# Blending bath analysis with consumption prediction

The concentration of a bath additive is estimated from two sources: a running prediction, which adds up dosing, drag-out and consumption, and an analysis at the end of each interval. If the prediction error grows as a random walk with variance $q$ per interval, and each analysis has error variance $r$, the steady minimum-variance correction gain is

$$K=\frac{\sqrt{q^2+4qr}-q}{2r},$$

and the variance after correction is $Kr$. The problems below derive this result and then apply it to chloride with hourly titration.

## Premises and conventions

- $c_n$ is the true concentration at the $n$-th analysis. All intervals have the same length.
- $u_n$ is the calculated net change over the interval that ends at analysis $n$. It is a known number, negative for a net loss.
- The true change differs from it by a random amount $w_n$: $c_n=c_{n-1}+u_n+w_n$.
- The analysis reads $y_n=c_n+v_n$, and its result is applied at the time of sampling.
- $w_n$ and $v_n$ have zero mean and variances $q>0$ and $r>0$. They are uncorrelated with each other, from one interval to the next, and with the error of the starting estimate, which also has zero mean.
- $\hat c_n^-$ is the estimate just before analysis $n$ is used, and $\hat c_n$ the estimate just after.
- An error is the estimate minus the truth. Its variance is $M_n$ before the analysis is used and $P_n$ after.

Both $q$ and $r$ are squared concentrations, so $K$ is a pure number.

## Problem 1: What does an interval of prediction cost?

The estimate after analysis $n-1$ has error variance $P_{n-1}$. Find the variance $M_n$ just before the next analysis, and the variance after $m$ intervals without any analysis.

**Solution.** The prediction adds the calculated change:

$$\hat c_n^-=\hat c_{n-1}+u_n .$$

Subtracting $c_n=c_{n-1}+u_n+w_n$ removes $u_n$. With $e_{n-1}=\hat c_{n-1}-c_{n-1}$, the new error is

$$e_n^-=e_{n-1}-w_n .$$

The old error $e_{n-1}$ is built from the starting error and from disturbances up to analysis $n-1$. It is therefore uncorrelated with $w_n$, and the variances add:

$$M_n=P_{n-1}+q .$$

Each further interval without analysis adds another $q$. After $m$ such intervals the variance is $P_{n-1}+mq$, which grows without bound as $m$ increases.

## Problem 2: How far should one reading move the estimate?

The correction moves the prediction by a fraction $k$ of its disagreement with the reading:

$$\hat c_n=\hat c_n^-+k\,(y_n-\hat c_n^-).$$

Find the gain $k$ that minimises the variance after correction, and find that minimum.

**Solution.** Subtract $c_n$ from both sides and use $y_n-\hat c_n^-=v_n-e_n^-$:

$$e_n=(1-k)\,e_n^-+k\,v_n .$$

The two terms are uncorrelated, because $e_n^-$ contains no part of the new analysis error. Hence the variance is

$$(1-k)^2M_n+k^2r .$$

Completing the square gives

$$(1-k)^2M_n+k^2r=(M_n+r)\left(k-\frac{M_n}{M_n+r}\right)^2+\frac{M_nr}{M_n+r}.$$

The squared term vanishes at the best gain, which we call $K_n$:

$$K_n=\frac{M_n}{M_n+r},\qquad P_n=\frac{M_nr}{M_n+r}=K_n r .$$

So the relation "variance after correction equals gain times analysis variance" holds at every optimally corrected analysis, before any steady state is reached. Since $K_n<1$, the corrected estimate has a smaller variance than the reading alone. Since $P_n=(1-K_n)M_n$, it also has a smaller variance than the prediction alone.

## Problem 3: Which gain repeats itself?

Combine Problems 1 and 2 into a rule for $P_n$. Find the value $P$ that the rule leaves unchanged, and the gain that belongs to it.

**Solution.** Inserting $M_n=P_{n-1}+q$ into the minimum variance gives

$$P_n=\frac{r\,(P_{n-1}+q)}{P_{n-1}+q+r}.$$

At the steady value, $P_n=P_{n-1}=P$. Multiplying by the denominator,

$$P^2+qP+rP=rP+rq\quad\Longrightarrow\quad P^2+qP-qr=0 .$$

The product of the two roots is $-qr<0$, so one root is positive and the other negative. A variance cannot be negative, which leaves

$$P=\frac{\sqrt{q^2+4qr}-q}{2}.$$

Problem 2 gives $P=Kr$, and therefore

$$K=\frac Pr=\frac{\sqrt{q^2+4qr}-q}{2r}.$$

Putting $P=Kr$ into the quadratic and dividing by $r$ gives a form that the later problems use:

$$rK^2+qK-q=0,\qquad\text{or}\qquad rK^2=q\,(1-K).$$

The left side of the second form is positive, so $0<K<1$.

## Problem 4: Is the steady state reached from any start?

Show that $P_n$ approaches $P$ from every starting variance $P_0\ge 0$. Find the factor by which the remaining difference shrinks per analysis near the steady state. Show also that no other sequence of gains fixed in advance gives a smaller variance at any analysis.

**Solution.** Write the rule of Problem 3 as

$$P_n=r-\frac{r^2}{P_{n-1}+q+r}.$$

The steady value obeys the same equation. Subtracting one from the other,

$$P_n-P=\frac{r^2}{(P_{n-1}+q+r)(P+q+r)}\,(P_{n-1}-P).$$

Since $P_{n-1}\ge0$ and $P>0$, the factor in front is positive and smaller than $r^2/(q+r)^2$, which is below 1. The difference keeps its sign and shrinks at least geometrically to zero.

Near the steady state the factor becomes $[r/(P+q+r)]^2$. With $M=P+q$ and $K=M/(M+r)$, this is

$$\left(\frac{r}{M+r}\right)^2=(1-K)^2 .$$

A gain near 1 therefore means fast settling.

For the last part, an arbitrary gain $k_n$ gives the variance $(1-k_n)^2(P_{n-1}+q)+k_n^2r$. This does not decrease when $P_{n-1}$ increases. A larger variance at one analysis thus cannot produce a smaller one later, and Problem 2 gives the best gain at each single step. By induction, the gains $K_n$ minimise the variance at every analysis.

## Problem 5: Does a search over fixed gains find the same answer?

Suppose one fixed gain $k$, with $0<k<2$, is used at every analysis. Find the long-run variance $V(k)$ and minimise it.

**Solution.** The variance now follows

$$P_n=(1-k)^2(P_{n-1}+q)+k^2r .$$

Because $(1-k)^2<1$, the sequence converges. Setting $P_n=P_{n-1}=V$ and using $1-(1-k)^2=k(2-k)$,

$$V(k)=\frac{(1-k)^2q+k^2r}{k(2-k)} .$$

In the numerator of the derivative, the terms in $q$ combine to $-2q(1-k)$ and those in $r$ to $2rk^2$. Hence

$$\frac{dV}{dk}=\frac{2\,(rk^2+qk-q)}{k^2(2-k)^2}.$$

The bracket is the quadratic of Problem 3. It is negative for $0<k<K$ and positive for $K<k<2$, so $V$ has its minimum over the whole interval at $k=K$.

To find the minimum value, replace $q(1-K)$ by $rK^2$ in the numerator:

$$(1-K)\,rK^2+K^2r=rK^2(2-K)\quad\Longrightarrow\quad V(K)=Kr .$$

The best fixed gain and the limit of the best step-by-step gains coincide. A bath log can therefore use the single number $K$ in the long run without loss of variance. The choice $k=1$, which replaces the estimate by each new reading, gives $V(1)=r$.

## Problem 6: What remains of the prediction when the analysis is precise?

Call the analysis precise when $s=r/q<1$. Find bounds on $K$ that need no square root.

**Solution.** Dividing $rK^2+qK-q=0$ by $q$ gives

$$K=1-sK^2 .$$

Since $K<1$, the subtracted term is smaller than $s$, so $K>1-s$. Both sides of this inequality are positive for $s<1$, so $K^2>(1-s)^2$. Inserting this into the same equation gives the upper bound:

$$1-s<K<1-s(1-s)^2 .$$

As $s\to0$, both bounds tend to 1, and $(1-K)/s=K^2$ tends to 1 as well. To first order in $s$, the weight left to the prediction is $1-K\approx r/q$.

The bounding of $K$ between $1-s$ and $1-s(1-s)^2$ is plotted against $s$, together with the gain from the full formula. Both bounds close in on $K$ as $s$ goes to 0. Towards $s=1$ they move far apart, because the lower bound falls to 0 while the upper one turns back up to 1.

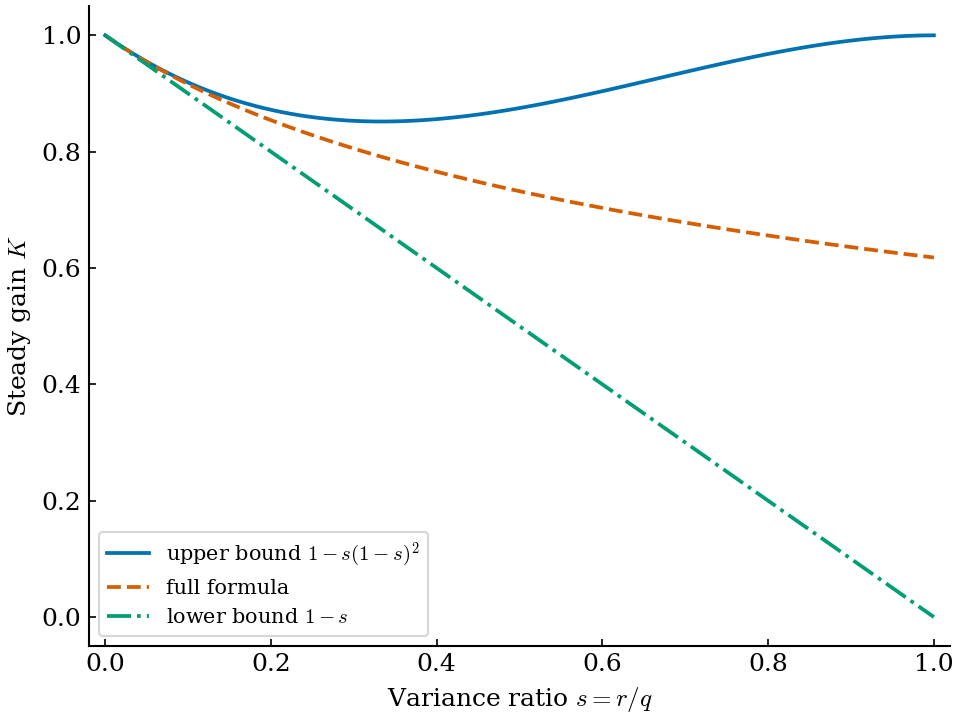

## Problem 7: How much do old readings count?

With the steady gain in use, express $\hat c_n$ through the past readings.

**Solution.** One prediction and one correction together give

$$\hat c_n=(1-K)(\hat c_{n-1}+u_n)+K y_n .$$

Insert the same equation for $\hat c_{n-1}$, and repeat. Let $U_{n,j}$ be the sum of the calculated changes over the last $j$ intervals, with $U_{n,0}=0$. Then

$$\hat c_n=K\sum_{j=0}^{n-1}(1-K)^j\,(y_{n-j}+U_{n,j})+(1-K)^n(\hat c_0+U_{n,n}).$$

Each old reading is first carried forward by the calculated changes since it was taken. It then enters with weight $K(1-K)^j$, where $j$ is its age in intervals. The weights of the readings add up to $1-(1-K)^n$, and the starting estimate holds the remainder. Everything older than the latest two readings has a combined weight of $(1-K)^2$.

## Problem 8: Chloride with precise hourly titration

A model copper plating bath contains chloride as an additive. It is titrated once an hour, so one interval is one hour. Concentrations are in g/m³, which equals mg/L. The hourly prediction error has an assumed standard deviation $\sqrt q$ of 1.5 g/m³, and the titration an assumed standard deviation $\sqrt r$ of 0.5 g/m³.

1. Find the steady gain and the standard deviation after correction.
2. The last corrected estimate was 51.0 g/m³, the calculated net loss since then is 1.2 g/m³, and the new titration reads 47.9 g/m³. Update the estimate.
3. The log starts from an estimate with an assumed standard deviation of 5.0 g/m³. Follow the first two titrations.
4. One titration is skipped during steady operation. Which gain belongs to the next one?

**Solution, part 1.** The variances are $q=$ 2.25 g²/m⁶ and $r=$ 0.250 g²/m⁶. Their ratio $s=r/q$ is 0.111, so the titration is precise in the sense of Problem 6. The bounds found there place $K$ between 0.889 and 0.912. The full formula gives

$K=$ 0.9083.

The variance after correction is $Kr=$ 0.227 g²/m⁶, a standard deviation of 0.477 g/m³. Just before each titration the standard deviation is $\sqrt{Kr+q}=$ 1.57 g/m³.

Compared with taking each titration at face value, blending lowers the standard deviation by the fraction $1-\sqrt K$, here 4.69 percent. By Problem 7, the newest titration has weight 0.908, the one before it 0.0833, and everything older 0.00840 together.

**Solution, part 2.** The prediction is the last estimate less the calculated loss, 49.8 g/m³. The titration lies 1.9 g/m³ below it. The correction lowers the prediction by $K$ times this difference, which is 1.73 g/m³. The new estimate is

$\hat c=$ 48.07 g/m³.

The size of the disagreement can be compared with its predicted spread. Reading minus prediction equals $v_n-e_n^-$, with variance $M+r$. From $K=M/(M+r)$ follows $M+r=r/(1-K)$, and $rK^2=q(1-K)$ turns this into $q/K^2$. The spread is therefore $\sqrt q/K=$ 1.65 g/m³, and the disagreement amounts to 1.15 of these standard deviations.

**Solution, part 3.** Each row uses $M_n=P_{n-1}+q$, $K_n=M_n/(M_n+r)$ and $P_n=K_nr$.

| Titration | $\sqrt{M_n}$ in g/m³ | $K_n$ | $\sqrt{P_n}$ in g/m³ |
|---|---|---|---|
| first | 5.220 | 0.9909 | 0.4977 |
| second | 1.580 | 0.9090 | 0.4767 |
| steady | 1.574 | 0.9083 | 0.4765 |

After the second titration, the standard deviation exceeds its steady value by 0.038 percent. The fast settling follows from Problem 4: near the steady state, each titration multiplies the remaining difference in variance by $(1-K)^2$, here 0.00840.

**Solution, part 4.** Two hours of prediction now precede the titration, so Problem 1 gives the variance $Kr+2q$ before it. The gain for this one correction is

$$K_{\text{skip}}=\frac{Kr+2q}{Kr+2q+r},$$

which equals 0.9498. The standard deviation after this correction is $\sqrt{K_{\text{skip}}\,r}=$ 0.487 g/m³. The larger gain reflects the older prediction. With hourly titration resumed, the optimal gains return to $K$ as shown in Problem 4.